# Loaded gap and exit thickness of a flooded rigid roller

A smooth roller presses a molten thermoplastic resist onto a moving web. The load on the roller sets the minimum gap $h_m$, and the gap at the exit sets the resist thickness that leaves the nip. For a roller surface and a web that both move at speed $U$, this appendix derives

$$
W=\frac{6\eta UR}{h_e}=C\,\frac{\eta UR}{h_m},\qquad h_e=\lambda h_m,
$$

with $\lambda=$ 1.226 and $C=6/\lambda=$ 4.895. Here $W$ is the load per unit length of roller, $\eta$ the viscosity, $R$ the roller radius and $h_e$ the gap at the exit of the pressurised film.

## 1. Premises and conventions

The coordinate $x$ runs along the web in its direction of travel, with $x=0$ at the minimum gap. The coordinate $y$ runs from the web surface, $y=0$, to the roller surface, $y=h(x)$. Pressure $p$ is measured relative to the surrounding gas. All forces and flow rates are per unit length along the roller axis. The premises are:

1. The roller and the web on its backing are rigid, and the web is flat in the nip.
2. The flow is steady and two-dimensional, and both surfaces move at $U>0$ in the direction of increasing $x$.
3. The resist is an isothermal Newtonian liquid of constant viscosity and density that does not slip at the walls. Body forces are left out.
4. The gap is thin and varies slowly, and inertia is small compared with viscous stress. Section 2 states the corresponding ratios.
5. The inlet is flooded: liquid fills the gap far upstream, and $p\to0$ as $x\to-\infty$.
6. The film ends at $x=x_e$, where $p=0$ and $dp/dx=0$. Surface tension is left out.

**Gap shape.** A circular roller has the gap

$$
h=h_m+R-\sqrt{R^2-x^2}=h_m+\frac{x^2}{R+\sqrt{R^2-x^2}},\qquad |x|<R .
$$

For $x^2\ll R^2$ the last denominator tends to $2R$, which gives the parabolic gap

$$
h(x)=h_m+\frac{x^2}{2R}. \tag{1}
$$

The ratio of the circular to the parabolic rise is $2/\left(1+\sqrt{1-x^2/R^2}\right)$. It increases with $|x|$, so its value at the edge of a region bounds the error throughout that region.

Equation (1) has the natural length

$$
\ell=\sqrt{2Rh_m},
$$

over which the gap grows from $h_m$ to $2h_m$. The parabola is continued to $x=-\infty$ for the integration. Section 7 bounds the load that comes from the distant part of this continuation.

## 2. Flow in the thin gap

Let $\varepsilon=h_m/\ell$. Along the web, velocities are of order $U$ and vary over $\ell$. Across the gap they vary over $h_m$. Mass conservation then makes the transverse velocity of order $\varepsilon U$.

In the momentum balance along $x$, the term $\eta\,\partial^2u/\partial x^2$ is smaller than $\eta\,\partial^2u/\partial y^2$ by a factor of order $\varepsilon^2$. Inertia is of order $\rho U^2/\ell$, where $\rho$ is the density, and the viscous term is of order $\eta U/h_m^2$. Their ratio is the reduced Reynolds number

$$
\mathrm{Re}^*=\frac{\rho U h_m^2}{\eta\ell}.
$$

Balancing the pressure gradient against the viscous term gives a pressure of order $\eta U\ell/h_m^2$. The transverse momentum balance gives a pressure difference across the gap of order $\eta\varepsilon U/h_m$, which is smaller by a factor of order $\varepsilon^2$.

For $\varepsilon^2\ll1$ and $\mathrm{Re}^*\ll1$, the leading-order equations are therefore

$$
\frac{\partial p}{\partial y}=0,\qquad \eta\frac{\partial^2u}{\partial y^2}=\frac{dp}{dx}. \tag{2}
$$

The roller surface moves along its tangent. Its $x$ velocity equals $U$ up to a relative correction of order $(dh/dx)^2$, which is dropped. The wall conditions are thus $u(0)=u(h)=U$. Integrating (2) twice and applying them gives

$$
u(y)=U-\frac{1}{2\eta}\frac{dp}{dx}\,y(h-y). \tag{3}
$$

Since $\int_0^h y(h-y)\,dy=h^3/6$, the flow rate per unit length is

$$
q=\int_0^h u\,dy=Uh-\frac{h^3}{12\eta}\frac{dp}{dx}. \tag{4}
$$

The liquid has constant density, the flow is steady and no liquid crosses either wall. Hence $q$ has the same value at every $x$ in the film.

At the exit the pressure gradient vanishes, so (4) gives

$$
q=Uh_e,\qquad h_e=h(x_e). \tag{5}
$$

Equating (4) and (5) yields the pressure equation

$$
\frac{dp}{dx}=12\eta U\,\frac{h-h_e}{h^3}. \tag{6}
$$

The exit gap $h_e$ is still unknown. The two pressure conditions, at the inlet and at the exit, determine it.

## 3. Integration of the pressure

Set

$$
x=\ell\tan\theta,\qquad h=h_m\sec^2\theta,\qquad dx=\ell\sec^2\theta\,d\theta .
$$

The far inlet lies at $\theta=-\pi/2$. Let the exit lie at $\theta=\beta$, with $-\pi/2<\beta<\pi/2$. Then

$$
\lambda=\frac{h_e}{h_m}=\sec^2\beta. \tag{7}
$$

Substitution in (6) gives

$$
\frac{dp}{d\theta}=\frac{12\eta U\ell}{h_m^2}\left(\cos^2\theta-\lambda\cos^4\theta\right). \tag{8}
$$

Define the two integrals from the inlet,

$$
A_2(\theta)=\int_{-\pi/2}^{\theta}\cos^2\phi\,d\phi
=\frac{\theta}{2}+\frac{\sin2\theta}{4}+\frac{\pi}{4},
$$

$$
A_4(\theta)=\int_{-\pi/2}^{\theta}\cos^4\phi\,d\phi
=\frac{3\theta}{8}+\frac{\sin2\theta}{4}+\frac{\sin4\theta}{32}+\frac{3\pi}{16}.
$$

They follow from $\cos^2\phi=(1+\cos2\phi)/2$ and $\cos^4\phi=(3+4\cos2\phi+\cos4\phi)/8$. With $p=0$ at the far inlet, the pressure is

$$
p(\theta)=\frac{12\eta U\ell}{h_m^2}\left[A_2(\theta)-\lambda A_4(\theta)\right]. \tag{9}
$$

## 4. Position and thickness of the exit

The remaining condition is $p(\beta)=0$. With (7) it becomes

$$
F(\beta)=A_2(\beta)-\sec^2\beta\,A_4(\beta)=0. \tag{10}
$$

This equation contains no material property, speed or load. Its root is therefore a pure number, and so is $\lambda$.

**There is one root.** First take $\beta\le0$. Combining the integrals gives

$$
F(\beta)=\int_{-\pi/2}^{\beta}\cos^2\theta\left(1-\frac{\cos^2\theta}{\cos^2\beta}\right)d\theta .
$$

For $-\pi/2<\theta<\beta\le0$ one has $0<\cos\theta<\cos\beta$. The integrand is positive, so $F(\beta)>0$ and no exit lies at or upstream of the minimum gap.

Now take $\beta>0$. Differentiation gives

$$
\frac{dF}{d\beta}=\cos^2\beta-\sec^2\beta\cos^4\beta-2\sec^2\beta\tan\beta\,A_4(\beta)
=-2\sec^2\beta\tan\beta\,A_4(\beta)<0,
$$

because the first two terms cancel. The function starts at $F(0)=\pi/4-3\pi/16=\pi/16>0$. As $\beta\to\pi/2$, $A_2\to\pi/2$ and $A_4\to3\pi/8$ while $\sec^2\beta\to\infty$, so $F\to-\infty$. A continuous, strictly decreasing function that changes sign has one zero. The exit therefore exists, is unique and lies downstream of the minimum gap.

Numerical solution of (10) gives

$$
\beta=\text{0.4436}\ \text{rad},\qquad
\lambda=\sec^2\beta=\text{1.226}. \tag{11}
$$

From (1), the exit position is

$$
x_e=\ell\tan\beta=\sqrt{2R(h_e-h_m)}. \tag{12}
$$

**Sign of the pressure.** By (6), the pressure rises where $h>h_e$, that is for $x<-x_e$, and falls for $-x_e<x<x_e$. It starts from zero and returns to zero at $x_e$. It is therefore positive throughout the film, with its maximum at $x=-x_e$.

**Meaning of the exit thickness.** At $x_e$ the pressure gradient is zero, so (3) gives $u=U$ across the whole gap. Let the web and the roller carry away films of thickness $t_w$ and $t_r$, each moving at $U$. Mass conservation requires

$$
U(t_w+t_r)=Uh_e,\qquad t_w+t_r=h_e. \tag{13}
$$

Thus $h_e$ is the total thickness of resist leaving the nip. If the roller releases the resist completely, $t_r=0$ and the web carries a layer of thickness $h_e$. If the film splits equally, each surface carries $h_e/2$.

## 5. Load

The upward pressure force on a roller element is $p\,dx$, because $dx$ is the projection of the element onto the web. The viscous shear stress is of order $\eta U/h_m$, and the roller slope multiplies it by a factor of order $\varepsilon$. Its contribution to the lift is then smaller than that of the pressure by a factor of order $\varepsilon^2$. The viscous normal stress, of order $\eta U/\ell$, is smaller by the same order. To leading order,

$$
W=\int_{-\infty}^{x_e}p\,dx. \tag{14}
$$

Integration by parts gives

$$
W=\left[xp\right]_{-\infty}^{x_e}-\int_{-\infty}^{x_e}x\frac{dp}{dx}\,dx. \tag{15}
$$

The boundary term vanishes at both ends. At the exit $p=0$. Far upstream $h\simeq x^2/(2R)$, so (6) makes $dp/dx$ fall as $x^{-4}$ and $p$ as $|x|^{-3}$. Hence $xp\to0$.

Equation (1) also gives $x\,dx=R\,dh$. This relation holds on both sides of the minimum gap. The integrand in (15) is therefore the total differential of a function of $h$, and its integral depends on the end values $h=\infty$ and $h=h_e$:

$$
\begin{aligned}
W&=-12\eta UR\int_{\infty}^{h_e}\frac{h-h_e}{h^3}\,dh\\
&=12\eta UR\int_{h_e}^{\infty}\left(\frac{1}{h^2}-\frac{h_e}{h^3}\right)dh\\
&=12\eta UR\left(\frac{1}{h_e}-\frac{1}{2h_e}\right).
\end{aligned}
$$

The result is

$$
W=\frac{6\eta UR}{h_e}. \tag{16}
$$

Inserting $h_e=\lambda h_m$ gives the load in terms of the minimum gap,

$$
W=C\,\frac{\eta UR}{h_m},\qquad
C=\frac{6}{\lambda}=\text{4.895}. \tag{17}
$$

For a prescribed load, the two thicknesses are

$$
h_e=\frac{6\eta UR}{W},\qquad h_m=\frac{h_e}{\lambda}. \tag{18}
$$

The first expression does not contain $\lambda$. The root of (10) is needed for the minimum gap, while the thickness leaving the nip follows directly from the load.

## 6. Consequences for process control

**Sensitivity.** Taking the logarithmic differential of (18) gives

$$
\frac{dh_e}{h_e}=\frac{d\eta}{\eta}+\frac{dU}{U}+\frac{dR}{R}-\frac{dW}{W}. \tag{19}
$$

A small fractional rise in viscosity or speed thickens the layer by the same fraction. An equal fractional rise in load cancels the change.

**Response to a gap error.** At fixed speed and viscosity, the steady lift (17) decreases as $h_m$ increases. If the gap is smaller than its equilibrium value, the steady lift exceeds the applied load and pushes the roller away. If the gap is larger, the applied load exceeds the lift. Both imbalances point back towards equilibrium.

**Speed convention.** In (16) and (17), $U$ is the speed of each surface. For surface speeds $U_1$ and $U_2$ with a positive sum, the linear part of the velocity profile carries the flow $(U_1+U_2)h/2$. The pressure equation keeps its form with $U$ replaced by this mean speed, and under the same pressure conditions

$$
W=\frac{3\eta(U_1+U_2)R}{h_e}.
$$

Equal speeds restore (16). A stationary roller above a web moving at $U$ supports half the load at the same gap.

**Peak pressure.** The maximum lies at $\theta=-\beta$. From (9),

$$
p_{\max}=\frac{12\eta U\ell}{h_m^2}\,K,\qquad
K=A_2(-\beta)-\lambda A_4(-\beta)=\text{0.1267}. \tag{20}
$$

**Largest shear rate.** Differentiating (3) at a wall and using (6) gives the magnitude

$$
\dot\gamma_w=\frac{h}{2\eta}\left|\frac{dp}{dx}\right|=6U\,\frac{|h-h_e|}{h^2}. \tag{21}
$$

Since (3) is parabolic in $y$, this is the largest shear rate at a given $x$. For $h>h_e$, the function $(h-h_e)/h^2$ has its maximum at $h=2h_e$, where $\dot\gamma_w=3U/(2h_e)$. For $h_m\le h\le h_e$, the function $(h_e-h)/h^2$ decreases with $h$, so its maximum lies at $h_m$ and equals

$$
\dot\gamma_{\max}=\frac{6U(\lambda-1)}{h_m}=\frac{6\lambda(\lambda-1)U}{h_e}. \tag{22}
$$

The coefficient $6\lambda(\lambda-1)=$ 1.66 exceeds $3/2$, so (22) is the largest shear rate in the film. The premise of constant viscosity has to hold up to this rate.

## 7. Load from the distant inlet

The parabola (1) represents the circular roller for $x^2\ll R^2$, whereas the integration runs to $-\infty$. The load from the region $x<-X$, with $X>x_e$, can be bounded. There $h>h_e$ and $h>x^2/(2R)$, so (6) gives

$$
0<\frac{dp}{dx}<\frac{12\eta U}{h^2}<\frac{48\eta UR^2}{x^4}.
$$

Integration from the far inlet gives $p<16\eta UR^2/|x|^3$. A second integration gives

$$
W_{x<-X}<\frac{8\eta UR^2}{X^2},\qquad
\frac{W_{x<-X}}{W}<\frac{4Rh_e}{3X^2}. \tag{23}
$$

If this bound is small for some $X$ with $X^2\ll R^2$, the load in the model is built where the parabola represents the roller.

## 8. Numerical illustration: thermoplastic resist on a polyester web

Consider a model low-viscosity thermoplastic resist with an assumed viscosity of 1 Pa s and an assumed density of 1000 kg/m³. A roller of radius 50 mm and a polyester web both move at 50 mm/s. The load is 2000 N/m. The inlet is flooded, and the roller is taken to release the resist completely.

Equation (18) gives the layer thickness on the web,

$$
h_e=\frac{6\eta UR}{W}=\text{7.50}\ \mu\mathrm{m},
$$

and the minimum gap,

$$
h_m=\frac{h_e}{\lambda}=\text{6.12}\ \mu\mathrm{m}.
$$

The other quantities of the model follow from these two values.

| Quantity | Expression | Value |
|---|---|---:|
| Nip length scale | $\ell=\sqrt{2Rh_m}$ | 0.782 mm |
| Exit position | $x_e=\ell\tan\beta$ | 0.372 mm |
| Peak pressure | equation (20) | 1.59 MPa |
| Largest shear rate | equation (22) | 1.11 × 10⁴ s⁻¹ |
| Gap ratio | $\varepsilon=h_m/\ell$ | 0.00782 |
| Reduced Reynolds number | $\rho Uh_m^2/(\eta\ell)$ | 2.39 × 10⁻⁶ |

The last two rows satisfy the conditions $\varepsilon^2\ll1$ and $\mathrm{Re}^*\ll1$ of Section 2.

At a higher load the pressure profile is taller and narrower than at a lower one, and both its peak and its exit lie closer to the minimum gap. The curves show equation (9) for half the stated load, the stated load and one and a half times that load, with the viscosity held at 1 Pa s, the speed at 50 mm/s and the roller radius at 50 mm. Each peak lies as far upstream of the minimum gap as the exit lies downstream, and beyond the exit the pressure is drawn as that of the surrounding gas, $p=0$.

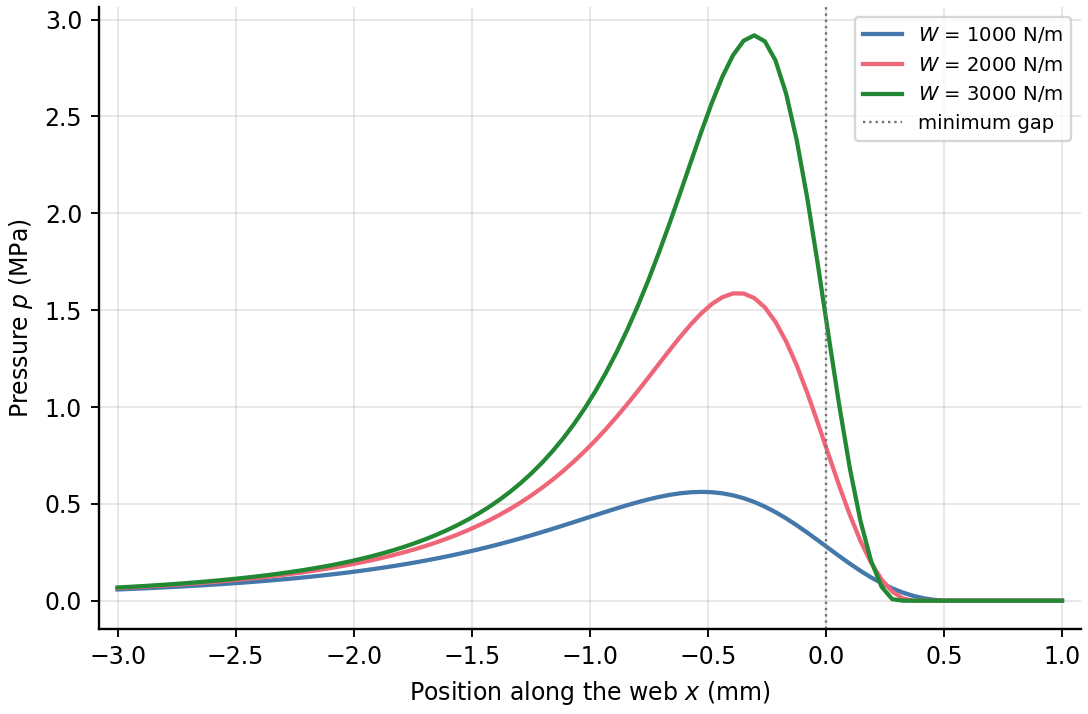

For the inlet, take $X=R/5$. The bound (23) assigns less than 0.50 percent of the load to the region beyond this distance. Within it, the circular and parabolic rises differ by at most 1.0 percent, and the squared slope of the parabola is at most $1/25$.

The rigidity premise can be tested with a simple elastic layer. Let the web be 50 µm thick, with an assumed compressive modulus $M$ of 5 GPa for compression without lateral strain. On a rigid backing, a layer of thickness $d$ under the peak pressure is compressed by

$$
\delta=\frac{p_{\max}d}{M}=\text{15.9}\ \mathrm{nm}.
$$

This is less than one hundredth of $h_m$, consistent with a rigid web in this model.

Under the stated load, the model nip therefore leaves a molten resist layer of 7.50 µm on the web, while the roller runs at a minimum gap of 6.12 µm.